How fast can atomic oxygen grow SiO₂ at most?

I send a beam of 10¹⁵ O atoms per cm² per second onto clean Si(100). Suppose that every O atom that sticks ends up in SiO₂. What is the upper limit on the growth rate dX/dt of the oxide thickness X? How does the limit read if the atoms come from a gas with partial pressure p_O instead of a beam? And does it hold at each instant, or for the total thickness? I would like to see where each factor comes from, the 2 in particular.

ANSWER

The ceiling is the rate at which oxygen sticks, divided by the oxygen content of the oxide per volume. With Φ the number of O atoms arriving per area and time, s their sticking probability and N the number of SiO₂ formula units per volume,

    dX/dt ≤ s Φ / (2N).

For atoms of mass m_O from a gas at temperature T this becomes

    dX/dt ≤ s p_O / (2N √(2π m_O k_B T)).

If every atom that sticks is built in at once, the equals sign holds. If oxygen can be stored first and built in later, the limit at each instant needs one more condition, but the limit on the total thickness grown from a clean surface does not. The derivation shows why.

Premises

(a) The surface is flat, at rest and evenly exposed. All amounts are counted per unit area of this surface.

(b) The oxide is SiO₂ with a uniform and constant number N of formula units per volume. The thickness X is defined as the number of SiO₂ formula units per area, divided by N. This definition also covers less than one complete layer.

(c) The arriving O atoms are the one source of oxygen. Step 5 adds O₂ as a second source.

(d) s is the fraction of arriving atoms that stick, so 0 ≤ s ≤ 1. If sticking depends on speed or angle, s is the average over the arriving atoms.

(e) For the pressure form, the gas is ideal, and the atoms moving towards the surface have the Maxwell distribution of a gas at temperature T and partial pressure p_O. This premise concerns the incoming atoms. It makes no demand on those that leave, so it is compatible with a surface that absorbs everything.

Step 1: count the oxygen

An area A of oxide with thickness X has the volume AX and contains NAX formula units. Each formula unit SiO₂ holds two O atoms, so the oxide contains 2NX oxygen atoms per area. This is the origin of the 2.

Let Q be the number of O atoms per area that have stuck but are not yet part of SiO₂. They may be adsorbed, dissolved in the film, or bound to silicon in a lower oxide. Let L be the number of O atoms per area and time that stick first and leave later, for instance as O₂ or SiO.

Atoms are conserved. The oxygen held per area is 2NX + Q; it gains sΦ and loses L per unit time:

    d(2NX + Q)/dt = sΦ − L.    (1)

Since N is constant, this can be solved for the growth rate:

    dX/dt = (sΦ − L − dQ/dt) / (2N).    (2)

Step 2: the ceiling in terms of flux

L counts departures, so L ≥ 0. If the stock Q is not shrinking, then dQ/dt ≥ 0 as well. Both terms are subtracted in (2), and dropping them cannot lower the right-hand side:

    dX/dt ≤ sΦ / (2N)   if dQ/dt ≥ 0.    (3)

Your supposition that each atom that sticks is built in, taken as immediate, means L = 0 and dQ/dt = 0. Then (3) holds with the equals sign. No reaction constant or diffusion coefficient has entered: such quantities can change L and dQ/dt, but they do not alter the balance (1).

Step 3: the arrival flux from a gas

Let v be the velocity component of an atom towards the surface, and let n be the number density of O atoms in the gas. The Maxwell distribution of this one component is

    f(v) = √(m_O / (2π k_B T)) · exp(−m_O v² / (2 k_B T)),

normalised to 1 over all v from −∞ to ∞.

Take the atoms with components between v and v + dv, where v > 0. Those that reach an area A within a short time dt start inside a cylinder with base A and height v dt. The cylinder may be slanted, because the atoms also move sideways, but its volume is still A v dt. It contains n f(v) dv · A v dt such atoms. Dividing by A dt and adding up all v > 0 gives

    Φ = n ∫₀^∞ v f(v) dv.

With a = m_O / (2 k_B T), the integral of v exp(−a v²) from 0 to ∞ is 1/(2a) = k_B T / m_O. Therefore

    Φ = n √(m_O / (2π k_B T)) · k_B T / m_O = n √(k_B T / (2π m_O)).    (4)

A second route confirms the factor. The mean speed in the gas is ⟨u⟩ = √(8 k_B T / (π m_O)). Averaging the cosine of the angle of incidence over all directions, with directions away from the surface counted as zero, gives 1/4. Hence Φ = n⟨u⟩/4, which equals (4).

The ideal gas law gives n = p_O / (k_B T). Inserting this in (4) yields

    Φ = p_O / √(2π m_O k_B T).    (5)

Step 4: the ceiling in terms of pressure

Putting (5) into (3) gives the result:

    dX/dt ≤ s p_O / (2N √(2π m_O k_B T))   if dQ/dt ≥ 0.    (6)

At fixed s, N and p_O, the ceiling falls as 1/√T. The density n at fixed pressure falls as 1/T, while the mean speed rises as √T, and the flux is proportional to their product. Here T is the temperature of the gas that supplies the atoms; the temperature of the wafer does not appear in (5).

For a beam, (5) is not needed. The flux goes straight into (3), provided that it is counted per area of the wafer surface. If it is counted per area perpendicular to the beam, it must first be multiplied by the cosine of the angle between the beam and the surface normal.

Step 5: what O₂ would add

Suppose that O₂ molecules also arrive, with flux Φ₂, and that a fraction s₂ of them stick with both atoms, while the rest leave no oxygen behind. Each molecule that sticks brings two O atoms, so the supply in (1) becomes sΦ + 2s₂Φ₂. The same argument then gives

    dX/dt ≤ (sΦ + 2s₂Φ₂) / (2N)   if dQ/dt ≥ 0.

For O₂ the mass in (5) is 2m_O. At equal partial pressure and temperature, Φ₂ is therefore smaller than Φ by the factor √2, while each molecule carries twice the oxygen. With equal sticking probabilities, the O₂ term is √2 times the O term. The ceiling (6) thus limits growth fed by atomic oxygen; growth from a mixture needs both terms.

Step 6: each instant or total thickness?

The condition dQ/dt ≥ 0 matters. Consider a simple model without losses in which stored oxygen enters the oxide with a time constant τ:

    dQ/dt = sΦ − Q/τ   and   2N dX/dt = Q/τ.

Switch on a constant flux at t = 0 with Q = 0 and X = 0. The solution is

    Q = sΦτ (1 − exp(−t/τ)),
    dX/dt = (sΦ / (2N)) · (1 − exp(−t/τ)).

The stock grows, and the rate stays below the ceiling (3). Now switch the beam off at t = t₁. From then on Φ = 0, so the expression sΦ/(2N) is zero. The stock nevertheless decays as exp(−(t − t₁)/τ) and continues to feed the oxide, so dX/dt is positive. A shrinking stock can therefore carry the momentary rate above sΦ/(2N).

The total thickness obeys a bound without this condition. Integrate (1) from 0 to t for a surface that is clean at the start, which means X(0) = 0 and Q(0) = 0:

    2N X(t) = ∫₀ᵗ sΦ dt′ − ∫₀ᵗ L dt′ − Q(t).

The loss integral cannot be negative, and neither can the stock Q(t), because it is a number of atoms per area. Hence

    X(t) ≤ (1 / (2N)) ∫₀ᵗ sΦ dt′.    (7)

This holds whether the stock is growing or shrinking at time t. In the model above, the growth before and after switching off adds up to sΦt₁/(2N) in the limit of late times. The stored oxygen has then been used up, and (7) is met with the equals sign.

The plot below shows the thickness X in this model and its upper limit (7), for a constant flux that is switched off at t₁ = 3τ. After switch-off the limit stays level while the oxide still thickens, so the momentary rate exceeds sΦ/(2N) = 0. The thickness itself never crosses its limit and approaches it at late times.

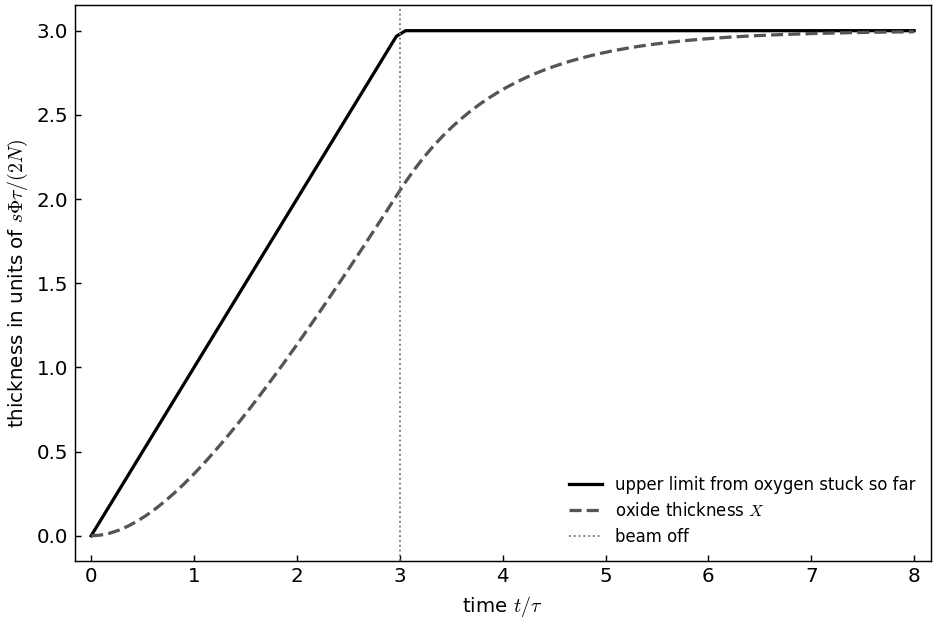

Numbers for your beam

Take the flux of 10¹⁵ atoms per cm² per second as counted per area of the Si(100) surface. For the oxide I use an assumed density of N = 2.2 × 10²² formula units per cm³, so the figures below belong to this model oxide. Since s cannot exceed 1, setting s = 1 gives the highest ceiling that this flux allows.

The oxide holds 2N = 4.40 × 10²² O atoms per cm³. From (3),

    dX/dt ≤ Φ / (2N) = 0.227 nm/s.

Because the surface starts clean, (7) also gives a shortest time for a chosen thickness. For X = 1 nm it is

    t ≥ 2NX / Φ = 4.40 s,

whatever path the oxygen takes after it sticks.

To express the beam as a pressure, use (5). With m_O = 15.999 amu and an assumed gas temperature of 300 K,

    p_O = Φ √(2π m_O k_B T) = 2.63 × 10⁻⁴ Pa.

A gas of O atoms at this pressure and temperature delivers the same flux as your beam, and for s = 1 it has the same growth ceiling of 0.227 nm/s.